# Does the plasma frequency of a charged Fermi liquid contain $m$ or $m^*$?

## Question

> I treat a model wiring metal as a charged Fermi liquid with an assumed electron density of 1.8 × 10²⁹ m⁻³ and an assumed mass ratio $m^*/m$ = 1.4. The Landau–Silin equation moves quasiparticles of mass $m^*$, so I expected $\omega_p^2=ne^2/(\varepsilon_0m^*)$. That gives $\hbar\omega_p$ = 13.3 eV. My exercise puts the long-wavelength loss peak at 15.0 eV, which is higher. Which term did I lose, and is there a model small enough to solve by hand that shows it?

## Answer

You lost the current that the moving quasiparticles induce through the $l=1$ part of their interaction. With it,

$$\omega_p^2=\frac{ne^2}{\varepsilon_0m^*}\left(1+\frac{F_1^s}{3}\right).$$

In Gaussian units, $e^2/\varepsilon_0$ becomes $4\pi e^2$. If the liquid is Galilean invariant, the bracket equals $m^*/m$ and the result is $ne^2/(\varepsilon_0m)$. A Fermi surface reduced to six points gives the same formula, and its secular equation is a quadratic.

### The equation and its conventions

The premises are an unpolarised, isotropic, three-dimensional liquid at zero temperature, no collisions, a rigid neutralising background and an unretarded Coulomb field. I use SI units and $e>0$. The Fermi-surface quantities, counting both spins, are

$$n=\frac{k_F^3}{3\pi^2},\qquad v_F=\frac{\hbar k_F}{m^*},\qquad N(0)=\frac{m^*k_F}{\pi^2\hbar^2}.$$

Together they give the identity used below:

$$\frac{N(0)v_F^2}{3}=\frac{n}{m^*}.$$

Write the change in occupation as $\delta n_{\mathbf p}=\delta(\varepsilon_{\mathbf p}-\mu)\,\nu(\Omega)\,e^{i(\mathbf q\cdot\mathbf r-\omega t)}$. Here $\Omega$ is a unit vector on the Fermi surface, $u=\cos\theta$ is its component along $\mathbf q$, and $\langle\dots\rangle$ is the average over directions. The density change is $N(0)\langle\nu\rangle$.

The short-range interaction is $N(0)f^s=\sum_lF_l^sP_l(\Omega\cdot\Omega')$; I drop the superscript $s$ from here on. The Coulomb (Hartree) part is kept separate, with $V_q=e^2/(\varepsilon_0q^2)$. The linearised Landau–Silin equation is then

$$\omega\,\nu(\Omega)=qv_Fu\left[\nu(\Omega)+\sum_lF_l\langle P_l(\Omega\cdot\Omega')\nu(\Omega')\rangle'+N(0)V_q\langle\nu\rangle\right].$$

The prime means an average over $\Omega'$.

### Six points instead of a sphere

Replace the sphere by the six directions $\pm x,\pm y,\pm z$. Each carries one sixth of $N(0)$ and has speed $v_F$ outwards. Put $\mathbf q$ along $z$, and keep $F_0$ and $F_1$. The six-point averages obey

$$\langle1\rangle=1,\qquad\langle\Omega_i\rangle=0,\qquad\langle\Omega_i\Omega_j\rangle=\frac{\delta_{ij}}{3},$$

which are the values on the full sphere.

The four equatorial points have $u=0$, so their equation is $\omega\nu=0$. A mode with $\omega\neq0$ therefore lives on the two poles. With $A=F_0+N(0)V_q$, their amplitudes satisfy

$$\omega\nu_\pm=\pm qv_F\left[\nu_\pm+\frac A6(\nu_++\nu_-)\pm\frac{F_1}{6}(\nu_+-\nu_-)\right].$$

Now take the sum $S=\nu_++\nu_-$ and the difference $D=\nu_+-\nu_-$:

$$\omega S=qv_F\left(1+\frac{F_1}{3}\right)D,\qquad \omega D=qv_F\left(1+\frac A3\right)S.$$

The first line is particle conservation and the second is the force equation. Multiplying them gives

$$\omega^2=q^2v_F^2\left(1+\frac{F_1}{3}\right)\left(1+\frac{F_0}{3}+\frac{N(0)e^2}{3\varepsilon_0q^2}\right).$$

The factor $q^2$ cancels the $1/q^2$ of the Coulomb term. With the identity for $N(0)v_F^2/3$,

$$\omega^2=\frac{ne^2}{\varepsilon_0m^*}\left(1+\frac{F_1}{3}\right)+q^2v_F^2\left(1+\frac{F_1}{3}\right)\left(1+\frac{F_0}{3}\right).$$

The limit $q\to0$ is the plasma frequency stated at the top. $F_0$ drops out of it, because it adds a finite number to a Coulomb term that diverges.

The shape of the mode follows from the first line. With $s=\omega/(qv_F)$,

$$\frac{\nu_-}{\nu_+}=\frac{(1+F_1/3)-s}{(1+F_1/3)+s}.$$

As $q\to0$, $s$ diverges and the ratio tends to $-1$. One pole moves out as far as the other moves in, which is a rigid shift of the Fermi surface.

### The same step on the full sphere

Define the moments $\nu_0=\langle\nu\rangle$, $J=\langle u\nu\rangle$ and $M=\langle P_2(u)\nu\rangle$. Averaging the kinetic equation over the sphere, first as it stands and then multiplied by $u$, gives

$$\omega\nu_0=qv_F\left(1+\frac{F_1}{3}\right)J,$$

$$\omega J=qv_F\left[\frac{1+F_0+N(0)V_q}{3}\,\nu_0+\frac23\left(1+\frac{F_2}{5}\right)M\right].$$

The first equation agrees with the six-point one. The second contains the $l=2$ moment, so the pair does not close at finite $q$. The next moment equation settles what happens at small $q$:

$$\omega M=qv_F\left[\frac25\left(1+\frac{F_1}{3}\right)J+\frac35\left(1+\frac{F_3}{7}\right)\langle P_3\nu\rangle\right].$$

For finite $F_l$ and $\omega$ tending to a nonzero value, $\langle P_3\nu\rangle$ is of order $q^2J$. Comparison with the first moment equation then gives $M\to\tfrac25\nu_0$. This stays finite relative to $\nu_0$, while the coefficient $N(0)V_q$ grows as $1/q^2$. The $l=0$ and $l=1$ moments therefore close in the limit, and

$$\omega^2=\omega_p^2+q^2v_F^2\left(1+\frac{F_1}{3}\right)\left[\frac{1+F_0}{3}+\frac4{15}\left(1+\frac{F_2}{5}\right)\right]+O(q^4).$$

The small model and the sphere share $\omega_p$. They differ in the $q^2$ term: for $F_2=0$ the last bracket is $\tfrac35+\tfrac{F_0}3$ on the sphere and $1+\tfrac{F_0}3$ on six points. The reason is the fourth-order average $\langle u^4\rangle$, which is $\tfrac15$ on the sphere and $\tfrac13$ on the six points.

### Why $m^*$ cancels in a Galilean-invariant liquid

Multiply the first moment equation by $N(0)$ and compare it with the continuity equation $\omega\,\delta n=qj$. The number current is

$$j=N(0)v_FJ\left(1+\frac{F_1}{3}\right).$$

The 1 in the bracket is the quasiparticles' own motion, and $F_1/3$ is the backflow. The momentum density has no such bracket:

$$P=N(0)\hbar k_FJ=N(0)m^*v_FJ.$$

Galilean invariance requires $P=mj$, hence

$$\frac{m^*}{m}=1+\frac{F_1}{3}.$$

Inserted into $\omega_p^2$, this removes both $m^*$ and $F_1$.

The force equation shows the same thing without the cancellation. Multiplied by $N(0)m^*v_F$, its leading part at small $q$ is $\omega P=qnV_q\,\delta n$. The field changes the total momentum at a rate set by $n$, whatever $m^*$ is. With $j=P/m$ and continuity, $\omega^2=q^2nV_q/m=ne^2/(\varepsilon_0m)$.

### Numbers for your model metal

First take the liquid as Galilean invariant. Your mass ratio then fixes $F_1$ = 1.20, and

- without backflow, $\hbar\omega_p$ = 13.31 eV;
- with backflow, $\hbar\omega_p$ = 15.75 eV.

For finite $q$ I add an assumed $F_0$ = −0.4 and set $F_l=0$ for $l\ge2$. On the sphere, solving the kinetic equation for $\nu$ and averaging gives the condition for $s>1$:

$$1=\left[\frac s2\ln\frac{s+1}{s-1}-1\right]\left[A+\frac{F_1s^2}{1+F_1/3}\right].$$

Its root stands beside the closed form of the six-point model:

| $q/k_F$ | six points, $\hbar\omega$ (eV) | sphere, $\hbar\omega$ (eV) | six points, $\nu_-/\nu_+$ |
|---|---|---|---|
| 0.1 | 15.86 | 15.81 | −0.744 |
| 0.2 | 16.17 | 15.98 | −0.553 |
| 0.3 | 16.68 | 16.27 | −0.410 |

The six-point energy is the higher one in each row, in line with its larger $q^2$ coefficient.

The six-point plasmon energy rises faster with $q/k_F$ than that of the full sphere, but towards $q=0$ both approach the same $\hbar\omega_p$, the one with backflow. The two energies are plotted for $n$ = 1.8 × 10²⁹ m⁻³, $m^*/m$ = 1.4, $F_0$ = −0.4 and $F_1$ = 1.20, with $F_l=0$ for $l\ge2$. The value without backflow lies below both curves over the whole range.

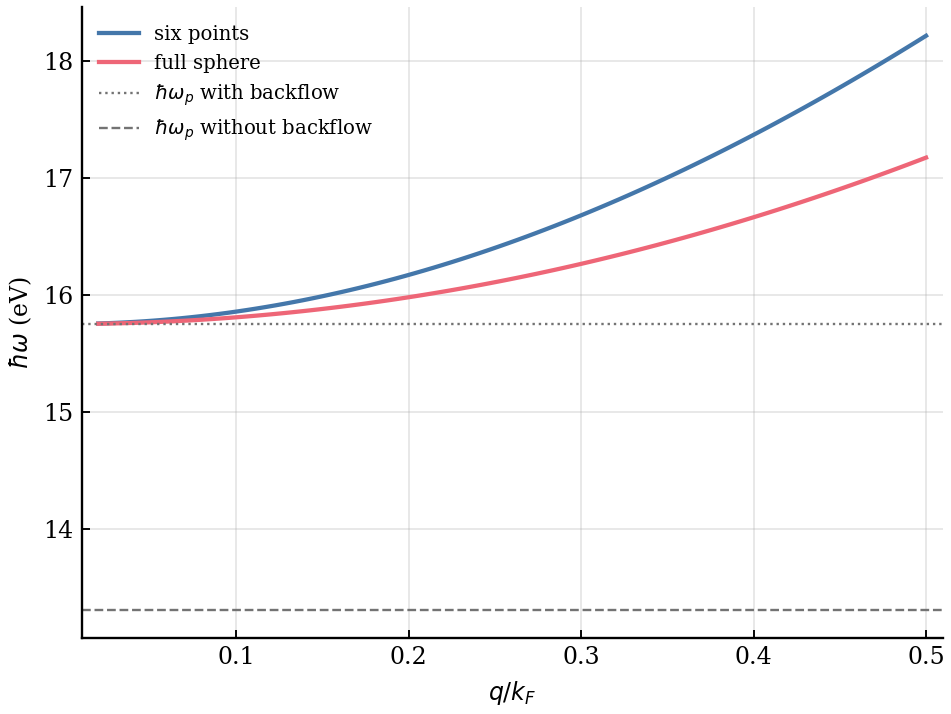

### What your loss peak says

Your peak at 15.0 eV lies between the two values of $\hbar\omega_p$. Read it as the $q\to0$ plasmon, with no polarisation besides that of the quasiparticles. It then fixes one combination:

$$\frac{m^*}{1+F_1/3}=\frac{ne^2}{\varepsilon_0\omega_p^2}.$$

At your assumed density this is 1.10 $m$. A Galilean-invariant liquid would give $m$, so under these premises the model needs a lattice that breaks the invariance. The relation $P=mj$ then goes, and $F_1$ is no longer tied to $m^*/m$. The kinetic equation and the formula for $\omega_p$ stay, since neither used that relation.

With your assumed mass ratio, the peak corresponds to $F_1$ = 0.808. The peak alone does not separate $m^*$ from $F_1$: any pair with the same $m^*/(1+F_1/3)$ puts it at the same energy.

So replace $1/m^*$ in your formula by $(1+F_1/3)/m^*$. Setting that factor to $1/m$ is a further step, and it needs Galilean invariance.